Dear Marta,

Suppose your E′ centres in silica glass are already partly saturated. Which way does the absorption signal at the line centre move, and by how much, if you change one quantity: (a) double B1, (b) halve T2, (c) halve T1, or (d) double the inhomogeneous width?

I model the centres as independent spin packets with common T1 and T2, in steady state. B1 is the amplitude of the rotating field, γ the magnitude of the gyromagnetic ratio, and Δ the offset from resonance in angular frequency. Temperature, spin number and detector gain stay fixed. The signal is the unmodulated absorption v, proportional to χ″B1. In the rotating frame the Bloch equations are

du/dt = Δv − u/T2
dv/dt = −Δu − v/T2 + γB1 Mz
dMz/dt = −γB1 v − (Mz − M0)/T1

Setting the derivatives to zero gives

(1) v = M0 γB1 T2 / (1 + s + Δ²T2²), with s = γ²B1²T1T2.

A single packet thus has peak χ″ ∝ 1/(1+s) at fixed T2, and half-width at half maximum √(1+s)/T2. Its area falls as 1/√(1+s), because the widening recovers part of the lost height.

Now spread the packets over a normalised distribution h(ω) that is nearly constant across one packet width. Taking h out of the integral over Δ gives

(2) v(ω) = π M0 γB1 h(ω) / √(1+s).

So χ″ ∝ 1/√(1+s) with the shape h unchanged, and v tends to the plateau π M0 h(ω)/√(T1T2) for s ≫ 1.

REASONING FIRST

(a) Up, but by less than a factor of 2: the plateau caps the gain. A single packet with s > 1 goes down instead, since its peak varies as B1/(1+s).

(b) Up. The unsaturated packet area does not contain T2, so a shorter T2 acts through a smaller s alone. A single packet goes down: its peak is M0γB1/(1/T2 + γ²B1²T1).

(c) Up, by the same factor as (b), because (2) contains the product T1T2. A single packet also goes up, by the square of that factor.

(d) Down by half: the same spins are spread twice as wide, and s is unchanged.

THEN THE NUMBERS

Assumed model values are g = 2, T1 = 0.2 ms, T2 = 0.02 ms, B1 = 2 × 10⁻⁷ T and a Gaussian h with standard deviation 0.1 mT in field. With γ = gμB/ħ, they give s = 4.95. The signal is multiplied by:

(a) B1 doubled: broad line 1.07, single packet 0.572
(b) T2 halved: broad line 1.31, single packet 0.856
(c) T1 halved: broad line 1.31, single packet 1.71
(d) width doubled: broad line 1/2

From the starting point, the whole remaining climb to the plateau is a factor of 1.10.

The finite width can be checked. At the centre of a Gaussian with standard deviation σ in angular frequency, the full integral multiplies (2) by F = exp(a²) erfc(a), where a = √(1+s)/(√2 σT2). Over the starting state and all four changes, F lies between 0.990 and 1.

Change (b) therefore separates the two models by sign: halving T2 strengthens the broad line and weakens the single packet.

As T2 gets shorter, the broad-line signal climbs while the single-packet signal falls. The curves show the line-centre signals from (2) and (1) against T2, each divided by its value at the starting T2 of 0.02 ms. B1 = 2 × 10⁻⁷ T, T1 = 0.2 ms and the inhomogeneous width are held fixed.

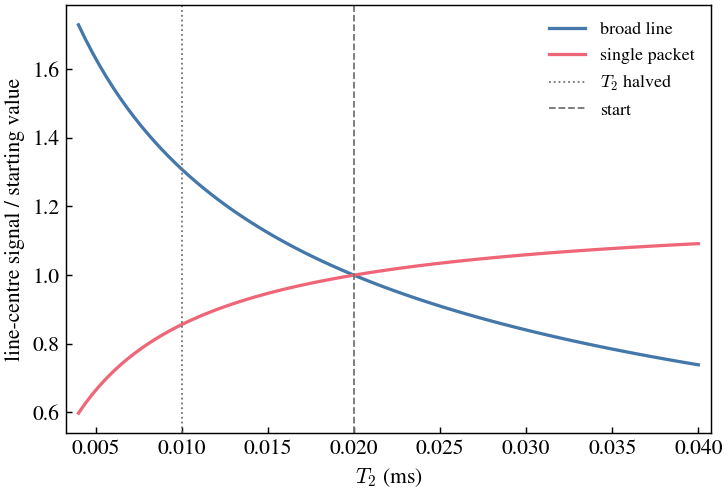

Yours,
Jonas